Dear colleague,

In the $sp$ configuration of an atom with two valence electrons, the intercombination line takes its strength from the singlet resonance line, and one mixing angle fixes how much it takes. I derive here that angle, the four levels of the configuration and the ratio of the two decay rates. I then put in numbers for a model atom with lines at the two wavelengths of your mercury comparison.

## Premises and conventions

**Orbitals.** Two electrons move outside a closed-shell core, which acts on them as a fixed central potential. In the ground configuration $s^2$ both occupy the orbital $u=R_s(r)Y_{00}$. In the excited configuration $sp$ one stays in $u$ and the other occupies $v_m=R_p(r)Y_{1m}$, with $m=0,\pm1$. The radial functions are real, normalised and the same in every state.

**Hamiltonian.** With all angular momenta in units of $\hbar$,

$$H=H_0(1)+H_0(2)+\frac{e^2}{4\pi\varepsilon_0 r_{12}}+\sum_{i=1}^{2}\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i . \tag{1}$$

Here $H_0$ contains the kinetic energy and the central potential, and $e$ is the elementary charge. The last term, $H_{\rm so}$, is the one-electron spin-orbit interaction. Its strength in the $p$ orbital is the energy

$$\zeta=\int_0^\infty \xi(r)\,R_p^2(r)\,r^2\,dr , \tag{2}$$

which I take to be positive.

**Configurations.** I diagonalise $H$ within each configuration and omit its matrix elements between different configurations. The size of $\zeta$ relative to the electrostatic splitting is unrestricted. All $sp$ levels are taken to lie above the ground state.

**Surroundings.** The nucleus has no spin and there is no external field, so the electronic angular momentum $J$ and its projection $M$ are good quantum numbers.

**Radiation.** An excited sublevel $|\psi\rangle$ decays to the nondegenerate ground state $|g\rangle$ by electric-dipole emission into free space. I use the golden-rule rate in its length form,

$$A=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,\bigl|\langle\psi|\mathbf D|g\rangle\bigr|^2,\qquad \mathbf D=-e(\mathbf r_1+\mathbf r_2), \tag{3}$$

where $\hbar\omega=h\nu$ is the difference between the two eigenvalues of $H$.

These five premises are the range of validity of what follows. Phases are those of Condon and Shortley, and the orbital angular momentum $\mathbf L$ is coupled to the total spin $\mathbf S$ in that order.

## The spin-free terms

The configuration has $3\times2\times2=12$ states. As a basis take the determinants

$$|m;\sigma\sigma'\rangle=\frac{1}{\sqrt2}\Bigl[v_m(1)\sigma(1)\,u(2)\sigma'(2)-u(1)\sigma'(1)\,v_m(2)\sigma(2)\Bigr],$$

in which the first spin label belongs to the $p$ orbital and the second to the $s$ orbital. The two spins combine into the functions $\chi_{SM_S}$:

$$\chi_{00}=\frac{\uparrow\downarrow-\downarrow\uparrow}{\sqrt2},\qquad \chi_{11}=\uparrow\uparrow,\qquad \chi_{10}=\frac{\uparrow\downarrow+\downarrow\uparrow}{\sqrt2},\qquad \chi_{1,-1}=\downarrow\downarrow .$$

I write $|m\rangle\chi$ for the combination of determinants that has the coefficients of $\chi$. Its wave function is $[v_m(1)u(2)\chi(1,2)-u(1)v_m(2)\chi(2,1)]/\sqrt2$. The singlet function changes sign when its arguments are exchanged, and the triplet functions do not. The singlet therefore has the spatial factor $\Phi_m^+$ and the triplet the factor $\Phi_m^-$, where

$$\Phi_m^\pm=\frac{v_m(1)u(2)\pm u(1)v_m(2)}{\sqrt2}. \tag{4}$$

Both have $L=1$, since the $s$ orbital carries no orbital angular momentum. They are the terms ${}^1P$ and ${}^3P$.

The spin-free part of $H$ commutes with $\mathbf L$ and $\mathbf S$, so it is diagonal in this basis and independent of $m$ and $M_S$. In its expectation value with the functions (4), the one-electron energies and the direct Coulomb integral are the same for both signs. The two cross terms add up to $\pm K$, with the exchange integral

$$K=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{n(\mathbf r_1)\,n^*(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad n=v_m^*u .$$

In Fourier space the double integral becomes an integral of $|\tilde n(\mathbf k)|^2$ with the positive weight $4\pi/k^2$, so $K>0$. I put the zero of energy at the spin-free triplet. The spin-free singlet then lies at

$$\Delta=K-(-K)>0 . \tag{5}$$

The ground state is $|g\rangle=u(1)u(2)\chi_{00}$, a ${}^1S_0$ state. Because $\mathbf l\,u=0$, the spin-orbit operator annihilates it.

## The spin-orbit matrix

A sum of one-electron operators acts on a determinant by acting on each spin orbital in turn. On the $s$ orbital $H_{\rm so}$ gives zero. On the $p$ orbital, projected back into the configuration, it gives the radial integral (2) times $\mathbf l\cdot\mathbf s$. Let $\mathbf s_p$ and $\mathbf s_s$ act on the first and second spin labels, so that $\mathbf S=\mathbf s_p+\mathbf s_s$. The orbital angular momentum of the $p$ electron is the whole of $\mathbf L$, and within the twelve states

$$H_{\rm so}=\zeta\,\mathbf L\cdot\mathbf s_p=\frac{\zeta}{2}\,\mathbf L\cdot\mathbf S+\frac{\zeta}{2}\,\mathbf L\cdot(\mathbf s_p-\mathbf s_s). \tag{6}$$

This operator is a scalar under joint rotations of space and spin. It therefore connects states of equal $J$ and $M$, with elements that do not depend on $M$. The triplet supplies $J=0,1,2$ and the singlet supplies $J=1$. The values $J=0$ and $J=2$ each occur once, so ${}^3P_0$ and ${}^3P_2$ have no partner with which to mix. The value $J=1$ occurs twice, which leaves a $2\times2$ problem.

**Diagonal elements.** The second term of (6) changes sign when the two spin labels are swapped. Triplet states are even under that swap and singlet states are odd, so this term has no element between two triplets or between two singlets. The first term commutes with $\mathbf S^2$ and has no element between a singlet and a triplet. It is evaluated by squaring $\mathbf J=\mathbf L+\mathbf S$:

$$\frac{\zeta}{2}\,\mathbf L\cdot\mathbf S=\frac{\zeta}{4}\bigl[J(J+1)-L(L+1)-S(S+1)\bigr].$$

For the singlet the bracket vanishes. For the triplet it is $J(J+1)-4$, which gives $-\zeta$, $-\zeta/2$ and $+\zeta/2$ for $J=0,1,2$, respectively. The two unmixed levels thus have the energies

$$E_0=-\zeta,\qquad E_2=\frac{\zeta}{2},\qquad E_2-E_0=\frac{3\zeta}{2}, \tag{7}$$

whatever the value of $\Delta$.

**The coupling element.** Since the element is independent of $M$, I choose $M=1$. The Clebsch–Gordan coefficients give

$$|{}^1P_1\rangle=|1\rangle\chi_{00},\qquad |{}^3P_1\rangle=\frac{|1\rangle\chi_{10}-|0\rangle\chi_{11}}{\sqrt2},\qquad |{}^3P_2\rangle=\frac{|1\rangle\chi_{10}+|0\rangle\chi_{11}}{\sqrt2}.$$

Write the scalar product with ladder operators,

$$\mathbf L\cdot\mathbf s_p=L_z s_{pz}+\tfrac12\bigl(L_+s_{p-}+L_-s_{p+}\bigr),$$

and apply it to the singlet. In the first term, $L_z|1\rangle=|1\rangle$ and $s_{pz}\chi_{00}=\tfrac12\chi_{10}$. The second term vanishes because $L_+|1\rangle=0$. In the third, $L_-|1\rangle=\sqrt2\,|0\rangle$ and $s_{p+}\chi_{00}=-\chi_{11}/\sqrt2$. Together,

$$\mathbf L\cdot\mathbf s_p\,|{}^1P_1\rangle=\tfrac12|1\rangle\chi_{10}-\tfrac12|0\rangle\chi_{11}=\frac{1}{\sqrt2}\,|{}^3P_1\rangle .$$

Hence

$$\langle{}^3P_1|H_{\rm so}|{}^1P_1\rangle=\frac{\zeta}{\sqrt2}. \tag{8}$$

The same rules, applied to the other two product states with $M=1$, give

$$\mathbf L\cdot\mathbf s_p\,|1\rangle\chi_{10}=\tfrac12|1\rangle\chi_{00}+\tfrac12|0\rangle\chi_{11},\qquad \mathbf L\cdot\mathbf s_p\,|0\rangle\chi_{11}=\tfrac12|1\rangle\chi_{10}-\tfrac12|1\rangle\chi_{00}.$$

In the sum of these two equations the singlet cancels, and $|{}^3P_2\rangle$ is reproduced with the factor $\tfrac12$. Their difference, divided by $\sqrt2$, is $-\tfrac12|{}^3P_1\rangle+|{}^1P_1\rangle/\sqrt2$. This confirms both the diagonal elements for $J=2$ and $J=1$ and the coupling (8).

## The mixing angle

In the ordered basis $({}^3P_1,{}^1P_1)$ the $J=1$ block is, for each $M$,

$$H^{(J=1)}=\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&\Delta\end{pmatrix}. \tag{9}$$

A real symmetric $2\times2$ matrix is diagonalised by a rotation, so I set

$$|\psi_{\rm T}\rangle=\cos\theta\,|{}^3P_1\rangle-\sin\theta\,|{}^1P_1\rangle,\qquad |\psi_{\rm S}\rangle=\sin\theta\,|{}^3P_1\rangle+\cos\theta\,|{}^1P_1\rangle . \tag{10}$$

The labels T and S mark the levels that turn into the pure triplet and the pure singlet as $\zeta\to0$. The element of (9) between these states is

$$\langle\psi_{\rm S}|H|\psi_{\rm T}\rangle=\frac{\zeta}{\sqrt2}\cos2\theta-\frac12\Bigl(\Delta+\frac{\zeta}{2}\Bigr)\sin2\theta .$$

They are eigenstates when it vanishes, that is, when

$$\boxed{\;\tan2\theta=\frac{\sqrt2\,\zeta}{\Delta+\zeta/2}\;} \tag{11}$$

The right side is positive, and I take the branch $0<\theta<\pi/4$. The denominator is the distance between the two diagonal elements of (9). It exceeds $\Delta$ because the diagonal spin-orbit term has lowered ${}^3P_1$ by $\zeta/2$.

The trace of (9) is $\Delta-\zeta/2$ and its determinant is $-\zeta(\Delta+\zeta)/2$. Solving the characteristic equation gives

$$E_{\rm S,T}=\frac{\Delta}{2}-\frac{\zeta}{4}\pm\frac W2,\qquad W=\sqrt{\Bigl(\Delta+\frac\zeta2\Bigr)^2+2\zeta^2}, \tag{12}$$

with the upper sign for S. Thus $W$ is the separation of the two $J=1$ levels, and (11) is equivalent to the pair

$$W\sin2\theta=\sqrt2\,\zeta,\qquad W\cos2\theta=\Delta+\frac\zeta2 . \tag{13}$$

To see how far the mixing moves each level, take the first row of the eigenvalue equation for $\psi_{\rm T}$ and the second row of that for $\psi_{\rm S}$, and divide each by $\cos\theta$:

$$E_{\rm T}=-\frac\zeta2-\delta,\qquad E_{\rm S}=\Delta+\delta,\qquad \delta=\frac{\zeta}{\sqrt2}\tan\theta=W\sin^2\theta . \tag{14}$$

The last equality uses the first of equations (13). The two levels move apart by equal amounts $\delta$.

**Weak coupling.** The identity $\tan\theta=\sin2\theta/(1+\cos2\theta)$ and (13) give

$$\tan\theta=\frac{\sqrt2\,\zeta}{W+\Delta+\zeta/2}. \tag{15}$$

For $\zeta\ll\Delta$ the denominator is $2\Delta+\zeta+O(\zeta^2/\Delta)$, so

$$\tan^2\theta=\frac{\zeta^2}{2\Delta^2}\Bigl[1-\frac\zeta\Delta+O\bigl(\zeta^2/\Delta^2\bigr)\Bigr]. \tag{16}$$

The denominator of (15) exceeds $2\Delta$ for every positive $\zeta$. The leading term $\zeta^2/2\Delta^2$ is therefore an upper bound on $\tan^2\theta$.

**Strong coupling.** By (11) the angle grows monotonically with $\zeta/\Delta$. As $\Delta\to0$, we have $W\to3\zeta/2$ and $\tan^2\theta\to1/2$. In that limit $E_{\rm T}\to-\zeta=E_0$ and $E_{\rm S}\to\zeta/2=E_2$. These are the energies of a single $p$ electron with $j=1/2$ and $j=3/2$, so the four levels have merged into the two pairs of $jj$ coupling. For any positive $\Delta$ it follows that $\tan^2\theta<1/2$, and the singlet weight $\sin^2\theta$ of the lower level stays below $1/3$.

## Dipole elements and decay rates

The operator $\mathbf D$ does not act on spin, and the ground state is a singlet. Orthogonality of the spin functions then gives

$$\langle{}^3P_J,M|\mathbf D|g\rangle=0\qquad(J=0,1,2). \tag{17}$$

Since ${}^3P_0$ and ${}^3P_2$ remain pure triplets, their rates (3) vanish.

For the singlet I use the spherical components $r_q=r\sqrt{4\pi/3}\,Y_{1q}$. With $Y_{00}=1/\sqrt{4\pi}$ and the orthonormality of the spherical harmonics, the one-electron element is

$$\langle v_m|r_q|u\rangle=\frac{\rho}{\sqrt3}\,\delta_{mq},\qquad \rho=\int_0^\infty R_p(r)R_s(r)\,r^3\,dr .$$

In the two-electron element, the coordinate of electron 1 connects $u(1)u(2)$ with the first term of $\Phi_M^+$. Its element with the second term contains the overlap $\langle v_M|u\rangle=0$. The coordinate of electron 2 likewise connects to the second term. The two equal contributions, each with the factor $1/\sqrt2$ from (4), add to

$$\langle{}^1P_1,M|D_q|g\rangle=-\sqrt{\frac23}\;e\rho\;\delta_{Mq}.$$

Summing the squared modulus over $q$ gives, for each $M$,

$$d^2\equiv\bigl|\langle{}^1P_1,M|\mathbf D|g\rangle\bigr|^2=\frac23\,e^2\rho^2 . \tag{18}$$

By (17), each of the mixed states (10) radiates through its singlet component. The dipole element of $\psi_{\rm T}$ is $-\sin\theta$ times that of the pure singlet, and the element of $\psi_{\rm S}$ is $\cos\theta$ times it. Inserting these in (3), with $\omega_{\rm T}$ and $\omega_{\rm S}$ the angular frequencies of the two lines,

$$A_{\rm T}=\frac{\omega_{\rm T}^3\,d^2\sin^2\theta}{3\pi\varepsilon_0\hbar c^3},\qquad A_{\rm S}=\frac{\omega_{\rm S}^3\,d^2\cos^2\theta}{3\pi\varepsilon_0\hbar c^3}. \tag{19}$$

Each rate is the same for the three sublevels and is therefore the rate of the level. The radial integral cancels in the quotient. Naming the mixed levels by their larger components, we obtain

$$\boxed{\;\frac{A({}^3P_1)}{A({}^1P_1)}=\frac{A_{\rm T}}{A_{\rm S}}=\tan^2\theta\,\Bigl(\frac{\nu_{\rm T}}{\nu_{\rm S}}\Bigr)^3\;} \tag{20}$$

The frequencies here are those of the mixed levels, so that $h(\nu_{\rm S}-\nu_{\rm T})=W$. Reversing the phase of either basis state would reverse the signs of (8) and of $\theta$, and would leave (20) unchanged.

The two squared dipole elements, $d^2\sin^2\theta$ and $d^2\cos^2\theta$, add up to $d^2$ at every angle. In this sense the intercombination line gains what the resonance line loses. All $sp$ states have odd parity, so $\mathbf D$ has no elements among them. The radiative lifetimes of the two levels in this model are therefore $1/A_{\rm T}$ and $1/A_{\rm S}$.

The power of the frequency ratio depends on the quantity you record. The absorption oscillator strength is defined by $f=\tfrac23(m_e\omega/\hbar e^2)\sum_M|\langle\psi,M|\mathbf D|g\rangle|^2$, with $m_e$ the electron mass. It contains one power of the frequency, so

$$\frac{f_{\rm T}}{f_{\rm S}}=\tan^2\theta\;\frac{\nu_{\rm T}}{\nu_{\rm S}}. \tag{21}$$

An optically thin sample with $N$ atoms in an upper level emits the power $P=NAh\nu$ in its line, so

$$\frac{P_{\rm T}}{P_{\rm S}}=\frac{N_{\rm T}}{N_{\rm S}}\,\tan^2\theta\,\Bigl(\frac{\nu_{\rm T}}{\nu_{\rm S}}\Bigr)^4 . \tag{22}$$

To extract the angle from emitted powers you thus need the ratio of the populations as well.

## Obtaining the parameters from level positions

The gap $\Delta$ is not the separation of the two lines, but it follows from the levels. Equation (7) gives $\zeta=\tfrac23(E_2-E_0)$, and the two lines give $W$. Then (13) yields

$$\sin2\theta=\frac{\sqrt2\,\zeta}{W},\qquad \Delta=\sqrt{W^2-2\zeta^2}-\frac\zeta2 . \tag{23}$$

A positive $\Delta$ requires $\zeta/W<\tfrac23$.

The position of the middle triplet level gives you a second route. By (7), the combination $(2E_0+E_2)/3$ equals $-\zeta/2$, the energy that ${}^3P_1$ would have without mixing. From (14), therefore,

$$\delta=\frac{2E_0+E_2}{3}-E_{\rm T},\qquad \sin^2\theta=\frac{\delta}{W}.$$

The two routes give the same angle if $W^2\sin^2\theta\cos^2\theta=\zeta^2/2$, that is, if

$$\delta\,(W-\delta)=\frac{\zeta^2}{2}. \tag{24}$$

Four levels have three independent intervals, and the model has two parameters for them. Equation (24) is the resulting constraint, with which you can test the premises on level positions before you use any intensity.

The same displacement changes the ratio of the triplet intervals to

$$\frac{E_2-E_{\rm T}}{E_{\rm T}-E_0}=\frac{\zeta+\delta}{\zeta/2-\delta}. \tag{25}$$

The denominator is positive, because $\tan^2\theta<1/2$ in (14) implies $\delta<\zeta/2$. The ratio therefore exceeds the Landé value of two, which it approaches as $\zeta/\Delta\to0$.

Finally, an uncertainty in $\zeta$ propagates into the rate ratio. At fixed line frequencies $W$ is fixed, and differentiating the first of equations (23) gives $d\theta=\tfrac12\tan2\theta\;d\ln\zeta$. Since $d\ln\tan^2\theta=4\,d\theta/\sin2\theta$,

$$\frac{d\ln(A_{\rm T}/A_{\rm S})}{d\ln\zeta}=\frac{2}{\cos2\theta}. \tag{26}$$

## Numerical illustration: the lines at 254 nm and 185 nm

I take the two wavelengths of your mercury comparison as given vacuum wavelengths. I assign $\lambda_{\rm T}$ = 254 nm to the intercombination line of a model atom that obeys the five premises, and $\lambda_{\rm S}$ = 185 nm to its resonance line. The model has two assumed parameters, the spin-orbit constant $\zeta$ = 0.5 eV and the radial integral $\rho$ = 0.1 nm. The numbers that rest on them are results for this model, and are not values for mercury itself.

The photon energies are 4.88 eV and 6.70 eV, so $W$ = 1.82 eV. Equation (23) gives a spin-free gap $\Delta$ = 1.43 eV. The coupling element $\zeta/\sqrt2$ is 0.354 eV, and it acts across a diagonal separation $\Delta+\zeta/2$ of 1.68 eV. From (11), $\tan2\theta$ = 0.421 and $\theta$ = 11.4°. By (14), each $J=1$ level is displaced by $\delta$ = 0.0715 eV. The four levels are:

| Level | Energy above the ground state (eV) | Singlet weight |
|---|---|---|
| ${}^3P_0$ | 4.70 | 0 |
| ${}^3P_1$ (T) | 4.88 | 0.039 |
| ${}^3P_2$ | 5.45 | 0 |
| ${}^1P_1$ (S) | 6.70 | 0.961 |

The unmixed levels lie $3\zeta/2$ = 0.75 eV apart, and the interval ratio (25) is 3.20.

The ratio of the squared dipole elements is $\tan^2\theta$ = 0.0409. The leading term of (16) would give 0.0613, which is larger by a factor of 1.50. The frequency factor is $(\lambda_{\rm S}/\lambda_{\rm T})^3$ = 0.386, and (20) gives

$A_{\rm T}/A_{\rm S}$ = 0.0158.

The oscillator strengths (21) stand in the ratio 0.0298. Neither ratio depends on $\rho$. By (26), a small relative change in the assumed $\zeta$ produces a relative change in the rate ratio that is 2.17 times as large.

The exact $\tan^2\theta$ from (15) is compared in the figure with the leading term of (16), both of which depend only on $\zeta/\Delta$. They agree at weak coupling, but the leading term always lies higher and grows without bound, while the exact curve levels off towards the $jj$ limit of $1/2$. The model atom is marked at $\zeta/\Delta$ = 0.35, where the two already differ by the factor 1.50 although the singlet weight of the lower level is still small.

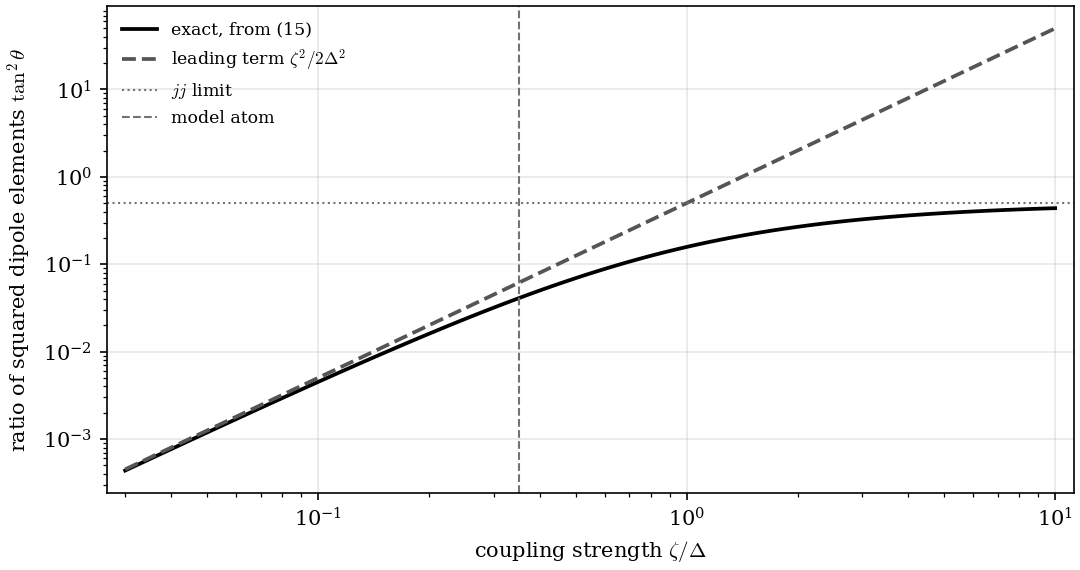

With the assumed $\rho$, equations (18) and (19) give $A_{\rm S}$ = 7.32 × 10⁸ s⁻¹ and $A_{\rm T}$ = 1.16 × 10⁷ s⁻¹, or radiative lifetimes of 1.37 ns and 86.5 ns. In this model, then, a singlet weight of 3.9 percent opens the 254 nm line, and its upper level lives 63 times as long as that of the 185 nm line.

With best regards.